# Shear-assisted delamination from an edge debond

A film under tensile stress has come loose from its substrate over a length $L$ next to a die edge, and a polishing pad drags across it. We derive the energy released when this debond grows, and from it the critical length at which growth sets in. At each **Predict**, work out an answer before reading on.

## Premises and conventions

The $x$ axis runs along the film from its free edge at $x=0$, the $y$ axis runs along the edge, and $z$ points up. The film is debonded for $0<x<L$ and bonded for $x>L$, where it extends without end. The line $x=L$ is the debond front. Tensile stress counts as positive, and forces and energies are taken per unit length of edge.

1. **Materials.** The film has uniform thickness $h$ and is isotropic and linearly elastic, with Young's modulus $E$ and Poisson's ratio $\nu$. Strains are small. The substrate and the intact bond are rigid.
2. **Kinematics.** The film is a membrane whose displacement $u(x)$ along $x$ is uniform through the thickness. Nothing moves or varies along $y$.
3. **Closed debond.** The film stays flat and in contact, with bending and buckling suppressed. The constraint that keeps it flat takes up any couple and does no work. The debonded faces slide without friction.
4. **Loads.** The pad applies a uniform pressure $p$, so that $\sigma_z=-p$ in the film, and a uniform tangential traction $t>0$ along $+x$, toward the bonded film. Neither load changes as the film moves. The end face at $x=0$ carries no load.
5. **Reference state.** Displacements and energies are measured from the fully bonded film under the pressure $p$. In that state the stress along $x$ has the uniform value $s\ge 0$.
6. **Growth criterion.** The front advances quasi-statically when the energy release rate $G$ reaches the interface toughness $\Gamma$ (Griffith's criterion). Here $G$ is the decrease of total potential energy per unit of newly debonded area, and $\Gamma$ is a constant, the same for both senses of sliding.

## Step 1: The force carried by the film

> **Predict.** The film may change its length along $x$ but not along $y$. Which modulus relates stress to strain along $x$?

Let $\Delta$ denote a change from the reference state. The pressure is fixed, so $\Delta\sigma_z=0$, and Hooke's law reads

$$E\,\Delta\varepsilon_x=\Delta\sigma_x-\nu\,\Delta\sigma_y,\qquad E\,\Delta\varepsilon_y=\Delta\sigma_y-\nu\,\Delta\sigma_x .$$

Premise 2 sets $\Delta\varepsilon_y=0$, which gives $\Delta\sigma_y=\nu\,\Delta\sigma_x$. The first equation then becomes $\Delta\sigma_x=E'\,\Delta\varepsilon_x$, with the plane-strain modulus $E'=E/(1-\nu^2)$. Since $\Delta\varepsilon_x=du/dx$, the membrane force $N=h\sigma_x$ is

$$N=sh+E'h\,\frac{du}{dx}. \tag{1}$$

In the bonded part $u=0$, so $N=sh$ there. The traction on that part passes directly into the substrate and does no work.

## Step 2: Equilibrium of the debonded strip

> **Predict.** The film started in tension. Is the debonded strip now in tension, free of force, or in compression?

A slice between $x$ and $x+dx$ feels the force $N(x+dx)$ on its right face, $-N(x)$ on its left face and $t\,dx$ on its top. The frictionless underside contributes no force along $x$. Balance requires $dN/dx+t=0$, and the unloaded end face gives $N(0)=0$. Therefore

$$N(x)=-t\,x,\qquad 0\le x<L. \tag{2}$$

The strip is in compression. The free edge has removed the initial tension, and the pad pushes the strip against the bonded film.

## Step 3: The sliding displacement

> **Predict.** Both the loss of tension and the traction move the strip. Do they move it in the same direction?

Equating (1) and (2) gives the strain change

$$\frac{du}{dx}=-\frac{sh+tx}{E'h}.$$

The strip is continuous with the bonded film, so $u(L)=0$. Integrating from $x$ to $L$,

$$u(x)=\int_x^L\frac{sh+t\xi}{E'h}\,d\xi=\frac{sh\,(L-x)+\tfrac12 t\,(L^2-x^2)}{E'h}. \tag{3}$$

Both terms are positive for $x<L$. A stretched film that is released contracts toward the place where it is still held, and a traction along $+x$ drives it the same way.

## Step 4: The total potential energy

The strain energy per unit volume changes by $\sigma_x\,d\varepsilon_x+\sigma_y\,d\varepsilon_y+\sigma_z\,d\varepsilon_z$. The second term vanishes because $d\varepsilon_y=0$. The third equals $-p\,d\varepsilon_z$. The same thickness change lifts the top surface by $h\,d\varepsilon_z$ against the pressure, which raises the potential energy of that load by $p\,d\varepsilon_z$ per unit volume of film. These two contributions cancel, so the pressure drops out of the sum.

What remains is the integral of $\sigma_x=s+E'\Delta\varepsilon_x$ over the strain change. Per unit area of film it is

$$w=sh\,\frac{du}{dx}+\frac{E'h}{2}\left(\frac{du}{dx}\right)^2=\frac{N^2-(sh)^2}{2E'h}, \tag{4}$$

where the second form follows from squaring (1). In the bonded part $w=0$. Inserting (2) and integrating over the strip gives

$$U=\int_0^L w\,dx=\frac{\tfrac13t^2L^3-s^2h^2L}{2E'h}. \tag{5}$$

> **Predict.** Equation (5) contains no product of $s$ and $t$. Does it follow that stress and traction contribute independently to $G$?

It does not, because the potential energy of the traction has yet to be counted. A fixed traction has potential energy $-W$, where $W$ is the traction times the displacement, summed over the surface on which it acts. With (3),

$$W=\int_0^L t\,u\,dx=\frac{\tfrac12\,sh\,tL^2+\tfrac13t^2L^3}{E'h}. \tag{6}$$

The first term is the work that the pad does through the contraction caused by the released tension, and it couples the two loads. The total potential energy is

$$\Pi=U-W=-\frac{s^2h^2L+sh\,tL^2+\tfrac13t^2L^3}{2E'h}. \tag{7}$$

## Step 5: The energy release rate

> **Predict.** Differentiate (7) with respect to $L$. What familiar form does the numerator take?

An advance $dL$ debonds an area $dL$ per unit length of edge, so $G=-d\Pi/dL$ at fixed $s$, $h$ and $t$. The numerator becomes a perfect square:

$$G=\frac{s^2h^2+2\,sh\,tL+t^2L^2}{2E'h}=\boxed{\frac{(sh+tL)^2}{2E'h}}. \tag{8}$$

The forces $sh$ and $tL$ add before they are squared. The sum of the two separate release rates, $s^2h/(2E')$ for the stress and $t^2L^2/(2E'h)$ for the traction, falls short of (8) by the cross term $stL/E'$.

## Step 6: A check at the debond front

The membrane force jumps from $-tL$ just behind the front to $sh$ just ahead of it. The rigid bond therefore carries a concentrated force of magnitude

$$P=sh+tL,$$

and (8) reads $G=P^2/(2E'h)$.

> **Predict.** If the bond is given some compliance, this force is spread over a finite length. Does (8) return when the bond is made stiff again?

For this step, replace the rigid bond by a thin elastic layer that exerts a force $-ku$ per unit area on the film for $x>L$. The slice balance there becomes $dN/dx+t-ku=0$. With (1), its bounded solution is

$$u=\frac{t}{k}+A\,e^{-(x-L)/\ell},\qquad \ell=\sqrt{\frac{E'h}{k}} .$$

Equation (2) still holds in the strip, and $N$ is now continuous at the front. Hence $sh-E'hA/\ell=-tL$, or $A=\ell P/(E'h)$. Using $1/k=\ell^2/(E'h)$, the displacement at the front is

$$u(L)=\frac{\ell\,(P+t\ell)}{E'h}.$$

The potential energy now includes the energy of the layer:

$$\Pi_k=\int_0^\infty\left[w-tu+\tfrac12ku^2\,H(x-L)+\frac{t^2}{2k}\right]dx .$$

Here $H$ is the unit step function, and the last term is a constant, independent of $L$, that makes the integrand vanish far from the edge. At equilibrium $\Pi_k$ is stationary with respect to $u$, so the change of $u$ during an advance contributes nothing to first order. The advance removes the layer energy $\tfrac12ku(L)^2\,dL$, which gives

$$G_k=\tfrac12k\,u(L)^2=\frac{[\,sh+t(L+\ell)\,]^2}{2E'h}. \tag{9}$$

Thus $G_k/G=(1+t\ell/P)^2$. As $k\to\infty$ the length $\ell$ tends to zero and (8) is recovered. For this layer, a stiff bond means $t\ell\ll P$. From here on the bond is rigid again.

## Step 7: The critical length

Setting $G=\Gamma$ in (8) shows that the front moves when $P$ reaches

$$P_c=\sqrt{2E'h\Gamma}.$$

The positive root applies because $P=sh+tL>0$. Solving $sh+tL_c=P_c$ gives

$$\boxed{L_c=\frac{\sqrt{2E'h\Gamma}-sh}{t}}. \tag{10}$$

Equations (8) and (10) hold under premises 1 to 6. The length $L_c$ is positive when $sh<P_c$, that is, when $s$ is below

$$s_c=\sqrt{\frac{2E'\Gamma}{h}} .$$

For $s\ge s_c$ the stress by itself meets the growth criterion, whatever the length of the debond.

> **Predict.** A debond has just reached $L_c$. Does it stop after a short advance?

From (8), $dG/dL=t\,(sh+tL)/(E'h)>0$. Each advance exposes more loose film to the traction and raises $G$ further above $\Gamma$. Under sustained load, a debond shorter than $L_c$ stays put and a longer one grows unstably.

## Three consequences

**Direction of the traction.** Steps 1 to 5 do not use the sign of $t$, so a traction of the same magnitude directed toward the free edge gives $G=(sh-tL)^2/(2E'h)$. For $s<s_c$ this release rate starts below $\Gamma$, falls to zero at $L=sh/t$, and then rises to $\Gamma$ at

$$L_c^{\mathrm{rev}}=\frac{P_c+sh}{t}.$$

For a tensile film this exceeds (10), so traction toward the bonded film is the more dangerous of the two directions.

**Film thickness.** At fixed $s>0$, $t$ and $\Gamma$, equation (10) gives

$$\frac{dL_c}{dh}=\frac1t\left(\sqrt{\frac{E'\Gamma}{2h}}-s\right).$$

The derivative changes from positive to negative at $h_*=E'\Gamma/(2s^2)$, where $L_c$ has its maximum $E'\Gamma/(2st)$. The critical length falls to zero at $h=4h_*$. Uniform thinning therefore lengthens $L_c$ between $4h_*$ and $h_*$ and shortens it below $h_*$.

**Stacks.** Suppose that several layers $i$, such as a low-k dielectric and its cap, lie above the debond and share one displacement $u(x)$. Their forces (1) and energies (4) add. Equations (8) and (10) then hold with $sh$ replaced by $\sum_i s_ih_i$ and $E'h$ by $\sum_i E'_ih_i$.

## Numerical illustration: tungsten on titanium nitride at a die edge

Take a tungsten film whose interface with a titanium nitride layer has debonded at a die edge. The model treats the nitride and everything below it as the rigid substrate.

The compiled room-temperature elastic constants of tungsten, listed by Blaschke, are $C_{11}$ = 522.39 GPa, $C_{12}$ = 204.37 GPa and $C_{44}$ = 160.58 GPa. We model the film as randomly oriented grains under uniform strain (the Voigt average), so its bulk and shear moduli are

$$\kappa=\frac{C_{11}+2C_{12}}{3},\qquad \mu=\frac{C_{11}-C_{12}+3C_{44}}{5}.$$

These give $\kappa$ = 310 GPa and $\mu$ = 160 GPa. The isotropic relations

$$E=\frac{9\kappa\mu}{3\kappa+\mu},\qquad \nu=\frac{3\kappa-2\mu}{2(3\kappa+\mu)}$$

then yield $E$ = 410 GPa, $\nu$ = 0.280 and $E'$ = 444 GPa.

The remaining parameters are assumed: thickness $h$ = 500 nm, tensile stress $s$ = 1.2 GPa, toughness $\Gamma$ = 1 J/m², traction $t$ = 20 kPa, and an initial debond length $L$ = 2 mm. The results below belong to this model system.

The two forces are $sh$ = 600 N/m and $tL$ = 40 N/m.

> **Predict.** The traction supplies less than a tenth of the force that the stress supplies. Through which term of (8) does it mainly act?

| Contribution to $G$ | Expression | Value (J/m²) |
|---|---|---|
| Stress | $s^2h/(2E')$ | 0.810 |
| Cross term | $stL/E'$ | 0.108 |
| Traction | $t^2L^2/(2E'h)$ | 0.00360 |
| Total | $(sh+tL)^2/(2E'h)$ | 0.922 |

It acts mainly through the cross term, which is 30 times the pure traction term. The total is below $\Gamma$, so this debond does not grow.

The critical force is $P_c$ = 667 N/m, which corresponds to $s_c$ = 1.33 GPa. The assumed stress lies below $s_c$ and leaves a margin $P_c-sh$ = 66.6 N/m for the traction to supply. Dividing by $t$, as in (10), gives

**$L_c$ = 3.33 mm.**

With the traction reversed, the critical length would be 19 times as long. Because (10) is linear in $s$, a rise of one percent in the stress shortens $L_c$ by $sh/(P_c-sh)$ percent, here 9.0%. At the assumed stress, with the pad dragging toward the bonded film, an edge debond longer than 3.33 mm spreads unstably along the tungsten–nitride interface of the model.

The plot below shows $G$ against the debond length for this film, with $h$ = 500 nm, $s$ = 1.2 GPa and $t$ = 20 kPa held fixed. Starting from the stress contribution of 0.810 J/m², the release rate (8) rises almost linearly and reaches $\Gamma$ at $L_c$, whereas the sum without the cross term barely rises and stays below $\Gamma$ over the range shown. Reversing the traction changes the sign of the cross term, so $G$ falls over the same range.

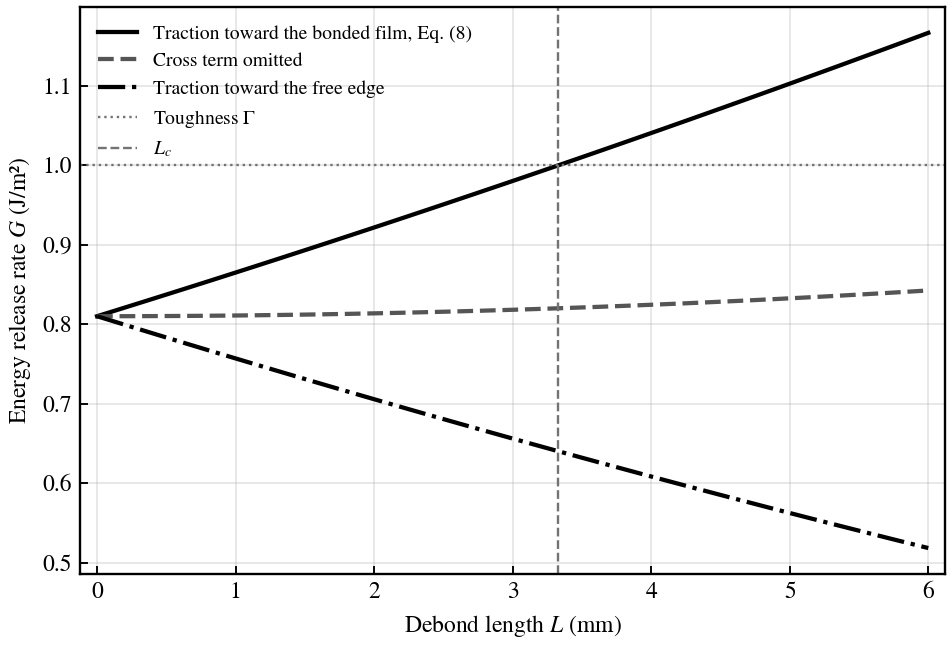

